I want to replace the nuclear attraction −Z/r by a potential that is finite and smooth at the nucleus, so that a numerical orbital has no cusp to resolve, and I want to know what the replacement does to the energy. I use atomic units (hartree and bohr), a fixed point nucleus of charge Z and the nonrelativistic Hamiltonian. The smoothed potential is −Z u(r/c)/c, where c is the smoothing length. With x = r/c and λ = Zc, the potential energy changes by

ΔV(r) = (Z/c) d(x),   d(x) = 1/x − u(x).   (1)

I take every energy shift as smoothed minus unsmoothed, and I call the region where r is of order c the core.

I begin with one electron and H₀ = −½∇² − Z/r + W(r). The screening potential W is spherical and bounded, and it has a power series in r at the origin. I assume a bound ground state ψ₀, real, nodeless and normalised, with eigenvalue ε₀. Its density is n(r) = ψ₀² = n₀ + n₁r + n₂r² + … near the nucleus. The hydrogen-like case is W = 0, with n = (Z³/π) exp(−2Zr). All order symbols refer to c → 0 at fixed Z and W.

Problem 1. The smoothing function

Take u(x) = erf(x)/x + [A exp(−x²) + B exp(−β²x²)]/√π with β > 0, and define M_k = ∫₀^∞ x^k d(x) dx. Since the volume element carries x², the first three radial moments of ΔV are proportional to M₂, M₃ and M₄. Choose A, B and β to cancel them, and find M₁, M₅ and M₆.

Solution. I note that 1/x − erf(x)/x = erfc(x)/x. For k ≥ 1, one integration by parts gives ∫₀^∞ x^(k−1) erfc(x) dx = Γ((k+1)/2)/(k√π). The Gaussian integral is ∫₀^∞ x^k exp(−β²x²) dx = Γ((k+1)/2)/(2β^(k+1)). Hence

M_k = [Γ((k+1)/2)/√π] [1/k − A/2 − B/(2β^(k+1))].   (2)

I set the second bracket to zero for k = 2, 3, 4 and subtract neighbouring conditions to remove A:

B(1 − 1/β)/(2β³) = 1/6,   B(1 − 1/β)/(2β⁴) = 1/12.

Their ratio gives β = 2. Then B = 16/3, and the condition for k = 2 gives A = 1/3. So

u(x) = erf(x)/x + [exp(−x²) + 16 exp(−4x²)]/(3√π).   (3)

This function is even and analytic in x, with u(0) = 23/(3√π), and d(x) has Gaussian decay at large x. The second bracket of (2) is now 1/k − (1 + 2^(3−k))/6, from which

M₁ = 1/(6√π),   M₅ = −1/(60√π),   M₆ = −5/128.

Problem 2. The first-order shift

Find the leading power of c in ε₁ = ∫ n ΔV d³r, and its coefficient for a hydrogen-like ion.

Solution. I change the variable to x. The decay of d confines the integral to the core, so I can expand the density about the origin:

ε₁ = 4πZc² ∫₀^∞ x² d(x) n(cx) dx = 4πZ (n₀M₂c² + n₁M₃c³ + n₂M₄c⁴ + n₃M₅c⁵ + …).   (4)

The three cancelled moments remove the value, the slope and the curvature of the density at the nucleus. What remains is

ε₁ = −(√π/15) Z n₃ c⁵ + O(c⁶).

For the hydrogen-like density, n₃ = −4Z⁶/(3π) and n₄ = 2Z⁷/(3π), so

ε₁ = Z² [4λ⁵/(45√π) − 5λ⁶/48 + O(λ⁷)].   (5)

The first-order shift is therefore positive for small λ and of order Z⁷c⁵.

Problem 3. The second-order shift

Find the first-order change of the orbital in the core, and from it the leading term of the second-order energy ε₂.

Solution. I write the perturbed ground state as ψ₀F(r) and its eigenvalue as ε₀ + δε. Subtracting the equation for ψ₀ from the radial Schrödinger equation and multiplying by 2r²ψ₀ leaves

(r² n F′)′ = 2r² n (ΔV − δε) F,   (6)

where a prime denotes d/dr. To first order in ΔV, I put F = 1 + f and integrate from the origin, where f is regular:

f′(r) = [2/(r²n)] ∫₀^r s² n(s) [ΔV(s) − ε₁] ds.

Rayleigh–Schrödinger theory gives ε₂ = ∫ n (ΔV − ε₁) f d³r. I replace n(ΔV − ε₁) by (r²nf′)′/(2r²) and integrate by parts:

ε₂ = −½ ∫ n f′² d³r.   (7)

The integrand is a square, so no choice of moments can make its contributions cancel.

The integral in f′ vanishes when taken to infinity, by the definition of ε₁. Beyond the core, f′ is thus proportional to ε₁, and that region contributes to (7) in proportion to ε₁². Inside the core I set n = n₀ and drop ε₁, with a relative error O(c). This gives

f′ = 2Z Q(x)/x²,   Q(x) = ∫₀^x t² d(t) dt.

Integrating (3) term by term, I obtain

Q(x) = (x²/2) erfc(x) + [erf(x) − erf(2x)]/6 + x[2 exp(−4x²) − exp(−x²)]/(3√π).

Q vanishes at infinity because M₂ = 0. An additive constant in f drops out of (7), and I choose it so that f vanishes beyond the core:

f = −2λ g(x),   g(x) = exp(−x²)/(2√π) − (x/2) erfc(x) + [erf(x) − erf(2x)]/(6x).   (8)

Differentiation confirms that dg/dx = −Q/x². I define

J = ∫₀^∞ (Q²/x²) dx = ∫₀^∞ x² d(x) g(x) dx,

where the second form follows by parts from dQ/dx = x²d. Then (7) becomes

ε₂ = −8πJ n₀ Z² c³ + O(c⁴).   (9)

The powers come from a slope f′ of order Z, squared and integrated over a volume of order c³. With n₀ = Z³/π, the result is of order Z⁵c³, two powers of c below the first-order shift.

Problem 4. The constant

Evaluate J in closed form.

Solution. I use the three-dimensional Fourier transform with kernel exp(−ik·x), where k now denotes a wave number. The transform of d is 4πD(k), with

D(k) = [1 − exp(−k²/4)]/k² − [exp(−k²/4) + 2 exp(−k²/16)]/12.

The radial vector field with component Q/x² has divergence d, so its transform has modulus 4π|D|/k. Parseval's theorem for this field gives

J = (2/π) ∫₀^∞ D(k)² dk.

The first term of D is the integral of exp(−sk²) over s from 0 to 1/4, so D is a superposition of Gaussians. Each pair of them contributes through

(2/π) ∫₀^∞ exp(−(s + t)k²) dk = 1/√(π(s + t)).

I collect the contributions to √π J. The square of the first term of D gives the double integral of (s + t)^(−1/2) over the square of side 1/4, which is (√2 − 1)/3. The cross term gives −(√2 + √5 − 2)/6. The square of the second term gives √2/16 + √5/45. The rational parts cancel, leaving √π J = 11√2/48 − 13√5/90. I absorb the factor 8 of (9) into

K = 8J = (165√2 − 104√5)/(90√π) = 0.004978.   (10)

Problem 5. Higher orders and the choice of c

Show that the higher orders of perturbation theory leave the c³ term unchanged. Then choose c so that the energy error of a hydrogen-like ion has a prescribed magnitude τ.

Solution. I return to (6) with the full F, scaled so that F(0) = 1. Integration over all r removes the left side:

δε ∫ n F d³r = ∫ n ΔV F d³r.   (11)

Written in the variable x, equation (6) has λd − c²δε in place of ΔV − δε. At fixed x, I can therefore iterate it outward from F = 1, and each pass brings at least one more factor of c. The first pass gives

F = 1 + 2λ[g(0) − g(x)] + O(c²).

The decay of d confines the right side of (11) to the core, where this expansion holds. That side becomes

4πZc² [n₀M₂ + c n₁M₃ + 2λn₀g(0)M₂ − 2λn₀J + O(c²)] = −8πJ n₀ Z² c³ + O(c⁴).

For the left side, I note that F is 1 + O(c) at the edge of the core. Farther out, (6) integrated inward from infinity gives a slope proportional to δε. Thus ∫ nF d³r = 1 + O(c), and the whole shift is

δε = −πK n₀ Z² c³ + O(c⁴).   (12)

For the hydrogen-like ion this reads

δε = −K Z⁵c³ [1 + O(λ)].   (13)

Smoothing lowers the energy when λ is small. Setting the magnitude of the leading term equal to τ gives

c = [τ/(KZ⁵)]^(1/3) = 5.86 (τ/Z⁵)^(1/3).   (14)

The premise λ ≪ 1 becomes τ ≪ KZ². By (5) and (13), the leading first-order term has magnitude 10.1 λ² relative to the leading second-order term.

Problem 6. A check without perturbation theory

Test (13) by diagonalising the smoothed and unsmoothed hydrogen-like Hamiltonians.

Solution. Measuring lengths in units of 1/Z shows that δε/Z² is a function of λ, so I set Z = 1 and c = λ. I use 28 normalised s Gaussians with exponents 2^(j−5), j = 0, …, 27.

For two exponents a and b, let p = a + b. The overlap is S = (2√(ab)/p)^(3/2), and the kinetic matrix element is 3abS/p. The matrix element of u(r/λ)/λ is S times

2√(p/π)/√(1 + pλ²) + [(1 + 1/(pλ²))^(−3/2) + 16(1 + 4/(pλ²))^(−3/2)]/(3√π λ).

As λ → 0 this factor becomes the point-nucleus value 2√(p/π). I take δε as the difference between the lowest eigenvalues of the two Hamiltonians in this set, and I obtain ε₁ by quadrature of the integral in (4).

λ | δε/Z² | ε₁/Z² | δε/(−KZ⁵c³)
0.1 | −4.41 × 10⁻⁶ | 4.09 × 10⁻⁷ | 0.886
0.05 | −5.98 × 10⁻⁷ | 1.41 × 10⁻⁸ | 0.961
0.02 | −3.94 × 10⁻⁸ | 1.54 × 10⁻¹⁰ | 0.990

The last column approaches 1 as λ decreases. In each row the first-order shift is smaller in magnitude than the full shift and has the opposite sign.

The plot below shows the magnitudes of these shifts against λ on logarithmic axes, together with the first-order shift for A = B = 0, that is, without the two Gaussians in (3). Cancelling the three moments steepens the first-order shift at small λ from λ² to λ⁵. The diagonalisation results lie far above that λ⁵ curve and close to the line Kλ³ from (13), so the second-order term sets the error.

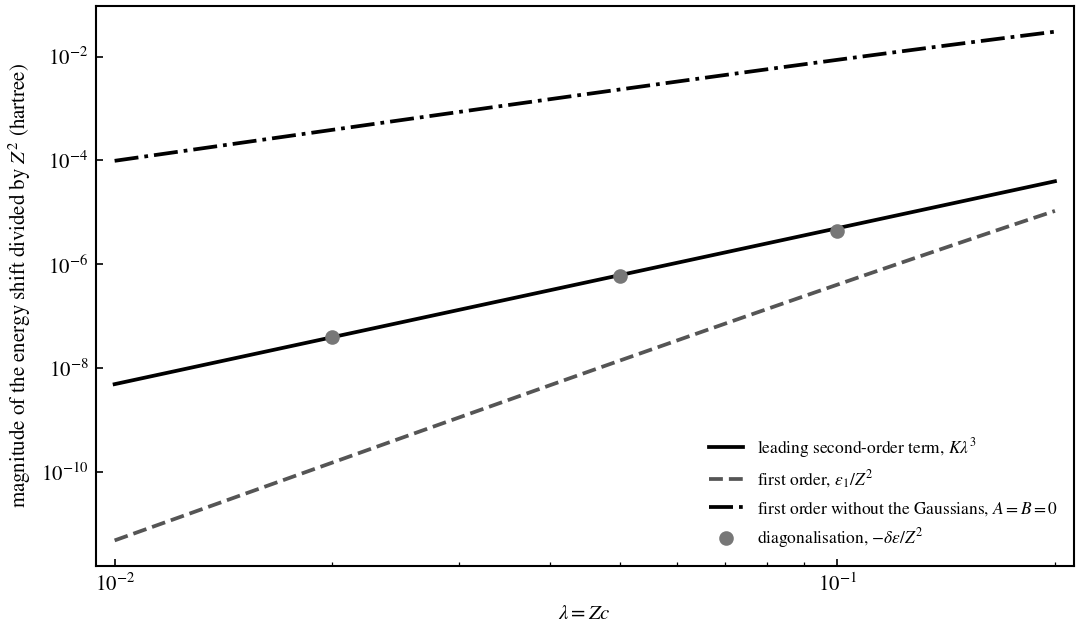

Problem 7. Self-consistency

Extend (12) to the restricted Hartree–Fock ground state of a two-electron ion, with both electrons in one real, spherical, normalised orbital ψ.

Solution. Let U(ρ₁, ρ₂) = ∬ ρ₁(r₁) ρ₂(r₂)/r₁₂ d³r₁ d³r₂ be the Coulomb interaction of two densities. Its Fourier kernel is positive, so U(ρ₁, ρ₁) ≥ 0. Exchange cancels the self-interaction of each electron, and the unsmoothed energy is

E[ψ] = 2⟨ψ| −½∇² − Z/r |ψ⟩ + U(ψ², ψ²).

Its minimiser ψ₀ is the ground state of H₀ when W is the electrostatic potential of n = ψ₀². The minimum is E₀ = 2ε₀ − U(n, n).

I keep this W frozen. For any normalised ψ, I put δn = ψ² − n and expand the quadratic form U. The smoothed functional E_c then satisfies

E_c[ψ] − E₀ = 2⟨ψ| H₀ − ε₀ + ΔV |ψ⟩ + U(δn, δn).   (15)

The shift ΔE that I want is the minimum of (15). The first term is at least 2δε by the variational principle, and the second is nonnegative. Hence ΔE ≥ 2δε.

For an upper bound I take ψ proportional to ψ₀(1 + f), with f from (8). After an integration by parts, the first term of (15) becomes

E_t = 2 ∫ n [½f′² + ΔV(1 + f)²] d³r / ∫ n (1 + f)² d³r.   (16)

In the upper integral, ½f′² contributes 8πJn₀Z²c³ and 2ΔVf contributes −16πJn₀Z²c³, each up to O(c⁴). The term ΔVf² is O(c⁴), and ΔV itself gives ε₁ = O(c⁵). The lower integral is 1 + O(c⁴). So E_t = 2δε + O(c⁴).

For this trial orbital, δn has an amplitude O(c) in a volume of order c³. That is a charge O(c⁴) spread over a radius c, with a Coulomb energy O(c⁷). Renormalising the orbital adds terms O(c⁸) to U(δn, δn).

The two bounds therefore agree through order c³. With the total electron density at the nucleus, ρ(0) = 2n₀,

ΔE = −πK Z² ρ(0) c³ + O(c⁴).   (17)

I define the screening factor γ = πρ(0)/(2Z³), which equals 1 for two unscreened 1s electrons. The leading error is then −2γKZ⁵c³, and the smoothing length for a tolerance τ is

c = [τ/(2γKZ⁵)]^(1/3).   (18)

Problem 8. Li⁺

Find ρ(0) for the Hartree–Fock ground state of Li⁺, with Z = 3. Choose c for tolerances of 1 × 10⁻⁴, 1 × 10⁻⁶ and 1 × 10⁻⁸ hartree, and check each choice with (16). For the middle tolerance, find how much the two Gaussians in (3) lengthen the admissible c.

Solution. I need the unsmoothed orbital at the nucleus, so I expand it in functions that can carry a cusp:

√(4π) ψ₀ = (C₀ + C₁r + … + C₇r⁷) exp(−ζr),

with an assumed exponent ζ = 3.5 bohr⁻¹. The numbers below belong to this eight-function expansion.

Let t(m) = m!/(2ζ)^(m+1). Between the functions with powers j and k, the overlap is t(j+k+2), the nuclear attraction is −Z t(j+k+1), and the kinetic element is

½[jk t(j+k) − ζ(j+k) t(j+k+1) + ζ² t(j+k+2)].

For spherical densities, 1/r₁₂ averages to the reciprocal of the larger radius. The repulsion between the radial products r^m exp(−2ζr) and r^l exp(−2ζr) is therefore I(m, l) + I(l, m), where

I(m, l) = [(m+1)!/(2ζ)^(m+l+5)] Σ_q (l+q+2)!/(q! 2^(l+q+3)),

and q runs from 0 to m + 1.

Starting from the single exponential, I iterate the Roothaan equations to self-consistency and obtain E₀ = -7.2364 hartree. The ratio of potential to kinetic energy is -2.0000, against the virial value −2. The logarithmic slope −ψ₀′(0)/ψ₀(0) = ζ − C₁/C₀ is 3.01 bohr⁻¹, against the cusp value Z. The density at the nucleus is

ρ(0) = C₀²/(2π) = 13.68 bohr⁻³,   so γ = 0.796.

Equation (17) now gives ΔE = −1.93 c³ + O(c⁴), with c in bohr and ΔE in hartree. I take c from (18) and evaluate (16) by quadrature with this orbital, without expanding in c.

τ (hartree) | c (bohr) | λ | E_t/(−τ)
1 × 10⁻⁴ | 0.0373 | 0.112 | 0.852
1 × 10⁻⁶ | 0.00804 | 0.0241 | 0.986
1 × 10⁻⁸ | 0.00173 | 0.00520 | 0.998

The last column approaches 1 as the tolerance tightens, as (17) requires. In the middle row, the first-order shift of the two electrons is 2ε₁ = 6.3 × 10⁻⁹ hartree, less than a hundredth of τ.

Without the two Gaussians, A = B = 0 in (2) and M₂ = 1/4. Equation (4) then gives a first-order shift πZρ(0)c² for the two electrons. Holding that to the middle tolerance requires c = 8.81 × 10⁻⁵ bohr, so the moment matching lengthens c by a factor of 91.

For Li⁺ at a tolerance of 1 × 10⁻⁶ hartree I therefore take c = 0.00804 bohr. The nuclear potential then has the finite value −Zu(0)/c = −1610 hartree at the origin, and the Hartree–Fock energy lies below its point-nucleus value by 1 × 10⁻⁶ hartree to leading order in c.